## Does Bell's hidden-variable model for one spin contradict von Neumann's proof?

Von Neumann's argument concludes that no assignment of definite values to all observables can underlie quantum mechanics. Bell's model appears to make such an assignment for a single spin one-half. For a spin with Bloch vector $\mathbf n$ it adds a random unit vector $\mathbf m$ and gives the observable $\alpha+\boldsymbol\beta\cdot\boldsymbol\sigma$ the value

$$\alpha+|\boldsymbol\beta|\,\operatorname{sign}[\boldsymbol\beta\cdot(\mathbf n+\mathbf m)].$$

Does this reproduce the quantum predictions, and if so, which step of von Neumann's argument fails? I would like to see it worked out for silver atoms passing through successive Stern–Gerlach magnets.

---

## Answer

The model reproduces the quantum statistics of one spin. Von Neumann's deduction is valid, but one of its premises demands more than quantum mechanics supplies: it requires the *individual values* of noncommuting observables to add, whereas the quantum rule makes their *averages* add.

### Premises and conventions

1. The system is one spin one-half. Its observables are $A=\alpha+\boldsymbol\beta\cdot\boldsymbol\sigma$, with $\alpha$ and $\boldsymbol\beta$ real and $\boldsymbol\sigma=(X,Y,Z)$ the Pauli matrices. The number $\alpha$ stands for $\alpha$ times the identity.
2. The quantum state is pure, $\rho=\tfrac12(1+\mathbf n\cdot\boldsymbol\sigma)$ with $|\mathbf n|=1$.
3. The hidden vector $\mathbf m$ is uniformly distributed on the unit sphere.
4. A magnet with axis $\mathbf b$, $|\mathbf b|=1$, measures $\mathbf b\cdot\boldsymbol\sigma$. An atom leaving with result $\varepsilon=\pm1$ has the new Bloch vector $\varepsilon\mathbf b$, and a fresh $\mathbf m$ is drawn independently of the earlier ones.

The sign needs a rule for the case $\boldsymbol\beta\cdot(\mathbf n+\mathbf m)=0$. For $\boldsymbol\beta\neq0$, let $s(\boldsymbol\beta)$ be the sign of the first nonzero number in the list

$$\boldsymbol\beta\cdot(\mathbf n+\mathbf m),\quad \beta_x,\quad \beta_y,\quad \beta_z .$$

Then $s=\pm1$ without exception, $s(-\boldsymbol\beta)=-s(\boldsymbol\beta)$, and $s(\lambda\boldsymbol\beta)=s(\boldsymbol\beta)$ for $\lambda>0$. The model's value is

$$v(A)=\alpha+|\boldsymbol\beta|\,s(\boldsymbol\beta),\qquad v(\alpha)=\alpha .$$

### Step 1: every value is an eigenvalue

The Pauli algebra gives $(\boldsymbol\beta\cdot\boldsymbol\sigma)^2=|\boldsymbol\beta|^2$, and $\boldsymbol\beta\cdot\boldsymbol\sigma$ has zero trace. Its eigenvalues are therefore $\pm|\boldsymbol\beta|$, and those of $A$ are $\alpha\pm|\boldsymbol\beta|$. Since $s=\pm1$, $v(A)$ is one of them for every $\mathbf m$.

### Step 2: the statistics are the quantum ones

Let $\boldsymbol\beta=|\boldsymbol\beta|\mathbf b$ with $\boldsymbol\beta\neq0$, and put $c=\mathbf b\cdot\mathbf n$ and $u=\mathbf b\cdot\mathbf m$. With $\mathbf b$ as polar axis, the area element of the sphere is $du\,d\varphi$, so $u$ is uniform on $[-1,1]$. The tie $u=-c$ has probability zero. Hence $s=+1$ when $u>-c$, and

$$P(s=+1)=\frac12\int_{-c}^{1}du=\frac{1+c}{2},\qquad P(s=-1)=\frac{1-c}{2}.$$

The difference of these probabilities is the mean of $s$, which is $c$. Therefore

$$\langle v(A)\rangle=\alpha+|\boldsymbol\beta|\,c=\alpha+\boldsymbol\beta\cdot\mathbf n .$$

For $\boldsymbol\beta=0$ the same formula holds trivially.

On the quantum side, $\operatorname{Tr}\sigma_i=0$ and $\operatorname{Tr}\sigma_i\sigma_j=2\delta_{ij}$ give

$$\operatorname{Tr}(\rho A)=\alpha+\boldsymbol\beta\cdot\mathbf n .$$

The means agree. The probabilities agree as well, because the projector onto result $\pm1$ is $\tfrac12(1\pm\mathbf b\cdot\boldsymbol\sigma)$, whose quantum mean is $\tfrac12(1\pm c)$. By premise 4 this agreement carries over from each magnet to the next.

### Step 3: von Neumann's argument for one spin

Let $E(A)$ be the mean of $A$ in some ensemble. The argument assumes, for *all* observables and real $a,b$,

$$E(aA+bB)=aE(A)+bE(B),\qquad E(1)=1 .$$

It then asks whether an ensemble can be free of dispersion, meaning $E(A^2)=E(A)^2$ for every $A$.

Take $X$, $Z$ and $D=(X+Z)/\sqrt2$. Since $XZ+ZX=0$, all three square to 1. Freedom from dispersion then requires

$$E(X)=\pm1,\qquad E(Z)=\pm1,\qquad E(D)=\pm1 .$$

But additivity gives

$$E(D)^2=\tfrac12\,[E(X)+E(Z)]^2\in\{0,2\},$$

which is not 1. So no dispersion-free ensemble satisfies the assumptions.

The same clash appears in the eigenvalues: $X+Z$ has eigenvalues $\pm\sqrt2$, whereas a sum of one eigenvalue of $X$ and one of $Z$ is $-2$, $0$ or $2$.

### Step 4: where additivity holds in the model

Take $A=\alpha+\boldsymbol\beta\cdot\boldsymbol\sigma$ and $B=\alpha'+\boldsymbol\beta'\cdot\boldsymbol\sigma$. Their commutator is

$$[A,B]=2i(\boldsymbol\beta\times\boldsymbol\beta')\cdot\boldsymbol\sigma ,$$

so they commute exactly when $\boldsymbol\beta\times\boldsymbol\beta'=0$.

**Commuting observables.** Now $\boldsymbol\beta=p\,\mathbf e$ and $\boldsymbol\beta'=q\,\mathbf e$ for some unit vector $\mathbf e$ and real $p,q$. Because $s$ is odd and insensitive to positive scaling, $v(A)=\alpha+p\,s(\mathbf e)$ and $v(B)=\alpha'+q\,s(\mathbf e)$. Likewise

$$v(A+B)=\alpha+\alpha'+(p+q)\,s(\mathbf e)=v(A)+v(B)$$

for every $\mathbf m$.

**Noncommuting observables.** Here neither $\boldsymbol\beta$, $\boldsymbol\beta'$ nor their sum vanishes. If the values added for some $\mathbf m$, then

$$|\boldsymbol\beta+\boldsymbol\beta'|\,s(\boldsymbol\beta+\boldsymbol\beta')=|\boldsymbol\beta|\,s(\boldsymbol\beta)+|\boldsymbol\beta'|\,s(\boldsymbol\beta').$$

Squaring shows that $|\boldsymbol\beta+\boldsymbol\beta'|^2$ would equal $(|\boldsymbol\beta|+|\boldsymbol\beta'|)^2$ or $(|\boldsymbol\beta|-|\boldsymbol\beta'|)^2$. One factor on the left of the following identity would then vanish:

$$\begin{aligned}
&\left[|\boldsymbol\beta+\boldsymbol\beta'|^2-(|\boldsymbol\beta|+|\boldsymbol\beta'|)^2\right]\left[|\boldsymbol\beta+\boldsymbol\beta'|^2-(|\boldsymbol\beta|-|\boldsymbol\beta'|)^2\right]\\
&\quad=4(\boldsymbol\beta\cdot\boldsymbol\beta')^2-4|\boldsymbol\beta|^2|\boldsymbol\beta'|^2=-4|\boldsymbol\beta\times\boldsymbol\beta'|^2 .
\end{aligned}$$

The right side is nonzero, a contradiction. So for a noncommuting pair the values fail to add for *every* $\mathbf m$.

**Averages.** Step 2 nevertheless gives, for any pair,

$$\langle v(A+B)\rangle=\alpha+\alpha'+(\boldsymbol\beta+\boldsymbol\beta')\cdot\mathbf n=\langle v(A)\rangle+\langle v(B)\rangle .$$

This locates the flaw. Linearity of the trace makes $\operatorname{Tr}(\rho A)$ additive, which constrains the average over $\mathbf m$. Von Neumann's premise imposes the same additivity at each fixed $\mathbf m$, where the mean is the value itself. The model satisfies the first condition and violates the second, so the second does not follow from the quantum averages.

### Numerical illustration: silver atoms in two magnets

Model each silver atom as an assumed spin one-half obeying the premises above. The first magnet has its axis along $z$, and its lower beam is blocked. Let 10000 atoms pass on, so that $\mathbf n=\hat{\mathbf z}$ with a fresh $\mathbf m$ for each atom. The second magnet can be set along $x$, along $z$, or along the diagonal $\mathbf d=(\hat{\mathbf x}+\hat{\mathbf z})/\sqrt2$. In the diagonal setting, $\sqrt2$ times the result is the value of $X+Z$.

The three values are fixed by the signs of

$$X:\ m_x,\qquad Z:\ 1+m_z,\qquad X+Z:\ 1+m_x+m_z .$$

Apart from ties of probability zero:

- $1+m_z>0$, so $v(Z)=+1$ for every atom.
- $m_x>0$ has probability $p_1=\tfrac12$. It makes $1+m_x+m_z$ positive, so these atoms have $v(X+Z)=+\sqrt2$.
- $v(X+Z)=-\sqrt2$ has probability $p_3=\tfrac12(1-\mathbf d\cdot\hat{\mathbf z})=\tfrac12(1-1/\sqrt2)$, by Step 2. By the previous point, these atoms have $m_x<0$.
- The remaining atoms have $m_x<0$ and $v(X+Z)=+\sqrt2$, with probability $p_2=\tfrac12-p_3$.

Write $\Delta=v(X+Z)-v(X)-v(Z)$ for the failure of additivity. The expected numbers of atoms are:

| Class | $v(X)$ | $v(Z)$ | $v(X+Z)$ | $\Delta$ | Expected atoms |
|---|---|---|---|---|---|
| 1 | $+1$ | $+1$ | $+\sqrt2$ | −0.586 | 5000 |
| 2 | $-1$ | $+1$ | $+\sqrt2$ | 1.41 | 3536 |
| 3 | $-1$ | $+1$ | $-\sqrt2$ | −1.41 | 1464 |

No class has $\Delta=0$. Yet the averages are

$$\langle v(X+Z)\rangle=\sqrt2\,(p_1+p_2-p_3)=1,\qquad \langle v(X)\rangle+\langle v(Z)\rangle=0+1=1,$$

so $\langle\Delta\rangle=0$. With the second magnet along the diagonal, the expected upper beam contains 8536 atoms and the lower beam 1464, the same numbers as the quantum probabilities $\tfrac12(1\pm1/\sqrt2)$ give. **Each atom carries a definite value for every setting, the values of $X$ and $Z$ never add up to that of $X+Z$, and the beam averages still add.**

The angle $\theta$ of the second magnet is varied from the $z$ axis to the $x$ axis, with $\mathbf n=\hat{\mathbf z}$ held fixed; the magnet then measures $\cos\theta\,Z+\sin\theta\,X$, whose possible results are $\pm1$. The sums of values $\cos\theta\,v(Z)+\sin\theta\,v(X)$, with $v(Z)=+1$ and $v(X)=\pm1$, equal a possible result only at the two ends, where the magnet lies along $z$ or $x$. Both sums are equally probable, and their average is the quantum mean $\cos\theta$ at every angle.

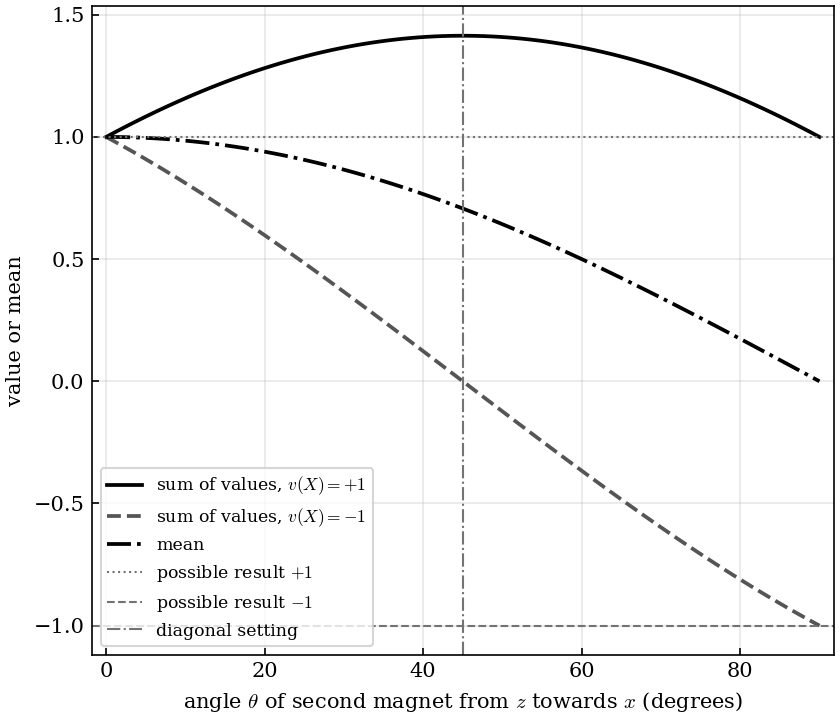

